## Field-assisted hopping drift of Ag⁺ in an oxide

**Problem.** Two wires are separated by a model SiO₂ layer of thickness $d$ = 100 nm. The field in it is uniform, $E$ = 5 × 10⁵ V/cm, and the temperature is 200 °C. Ag⁺ ions (charge number $z=1$) hop through the layer. The model assumes these hopping parameters:

- hop length $a$ = 0.5 nm
- zero-field barrier $E_a$ = 1.2 eV
- attempt rate in each direction $\nu$ = 10¹³ s⁻¹

Find the drift velocity $v$, the drift time $d/v$, and the field at which $zqaE=2kT$.

**Answer.** With $q>0$ the elementary charge and $v$ positive along the field,

$$v=2a\nu\,e^{-E_a/kT}\sinh\!\left(\frac{zqaE}{2kT}\right).$$

For the model layer, $v$ = 0.515 nm/s and $d/v$ = 194 s. The field at which $zqaE=2kT$ is 1.63 × 10⁶ V/cm.

### Derivation

**Premises.** The ions move independently on a line of equivalent wells a distance $a$ apart, with saddle points midway. Successive hops are independent. The field acting on an ion is $E$; it leaves $\nu$ and the positions of wells and saddles unchanged. Both barriers stay positive, so $zqaE/2<E_a$.

**Barriers.** The field adds $-zqEx$ to the potential energy. A saddle lies $a/2$ from the well, so the forward barrier is $E_a-zqaE/2$ and the backward barrier is $E_a+zqaE/2$. The hop rates are

$$\Gamma_\pm=\nu\exp\!\left(-\frac{E_a\mp zqaE/2}{kT}\right).$$

**Velocity.** In a time $dt$ an ion moves by $+a$ with probability $\Gamma_+dt$ and by $-a$ with probability $\Gamma_-dt$. Its mean velocity is therefore $v=a(\Gamma_+-\Gamma_-)$. The difference of the two exponentials gives the hyperbolic sine stated above.

**Low field.** For $zqaE\ll2kT$, $\sinh u\approx u$ with $u=zqaE/(2kT)$, and the velocity is linear in $E$:

$$v\approx\frac{zqa^2\nu}{kT}\,e^{-E_a/kT}E.$$

**High field.** For $zqaE\gg2kT$, backward hops drop out and $v\approx a\Gamma_+$, which is exponential in $E$. The relative excess of $a\Gamma_+$ over $v$ is $1/(e^{2u}-1)$. It equals 15.7 % at $zqaE=2kT$ and falls as the field rises.

The full drift velocity follows the linear law at low field and merges with $a\Gamma_+$ at high field. All three are plotted against $E$ on logarithmic axes for the model layer at 200 °C, with $z=1$, $a$ = 0.5 nm, $E_a$ = 1.2 eV and $\nu$ = 10¹³ s⁻¹ held fixed. At the marked field, $zqaE=2kT$, the full curve lies between the two approximations.

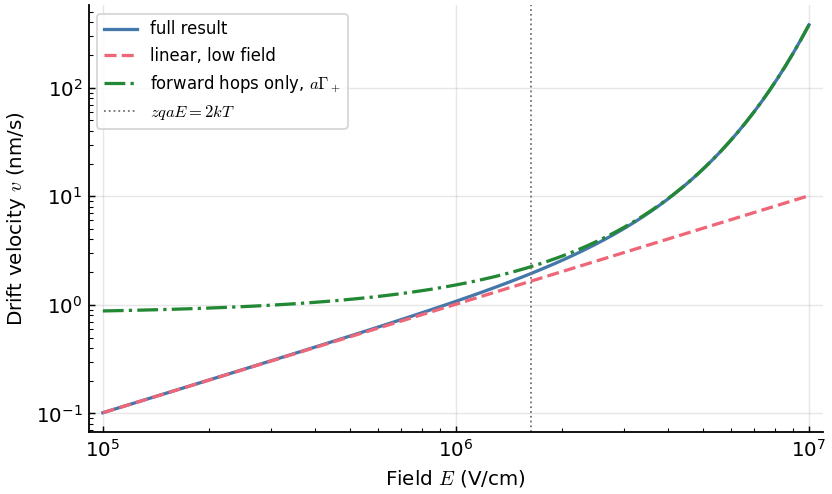

### Numbers

1. The temperature is $T$ = (200 + 273.15) K = 473.15 K, so $kT$ = 0.0408 eV.
2. The work done by the field in a forward hop is $zqaE$ = 0.0250 eV. Hence $u$ = 0.307 and $\sinh u$ = 0.311.
3. The zero-field hop rate in each direction is $\nu e^{-E_a/kT}$ = 1.65 s⁻¹.
4. The drift velocity is $v$ = 2 × (0.5 nm) × (1.65 s⁻¹) × 0.311 = 0.515 nm/s.
5. The drift time is $d/v$ = (100 nm)/(0.515 nm/s) = 194 s.
6. The field at which $zqaE=2kT$ is $2kT/(zqa)$ = 2 × (0.0408 eV)/($q$ × 0.5 nm) = 1.63 × 10⁶ V/cm.

The applied field is below this value. The linear formula gives 0.507 nm/s, and the full result exceeds it by 1.6 %.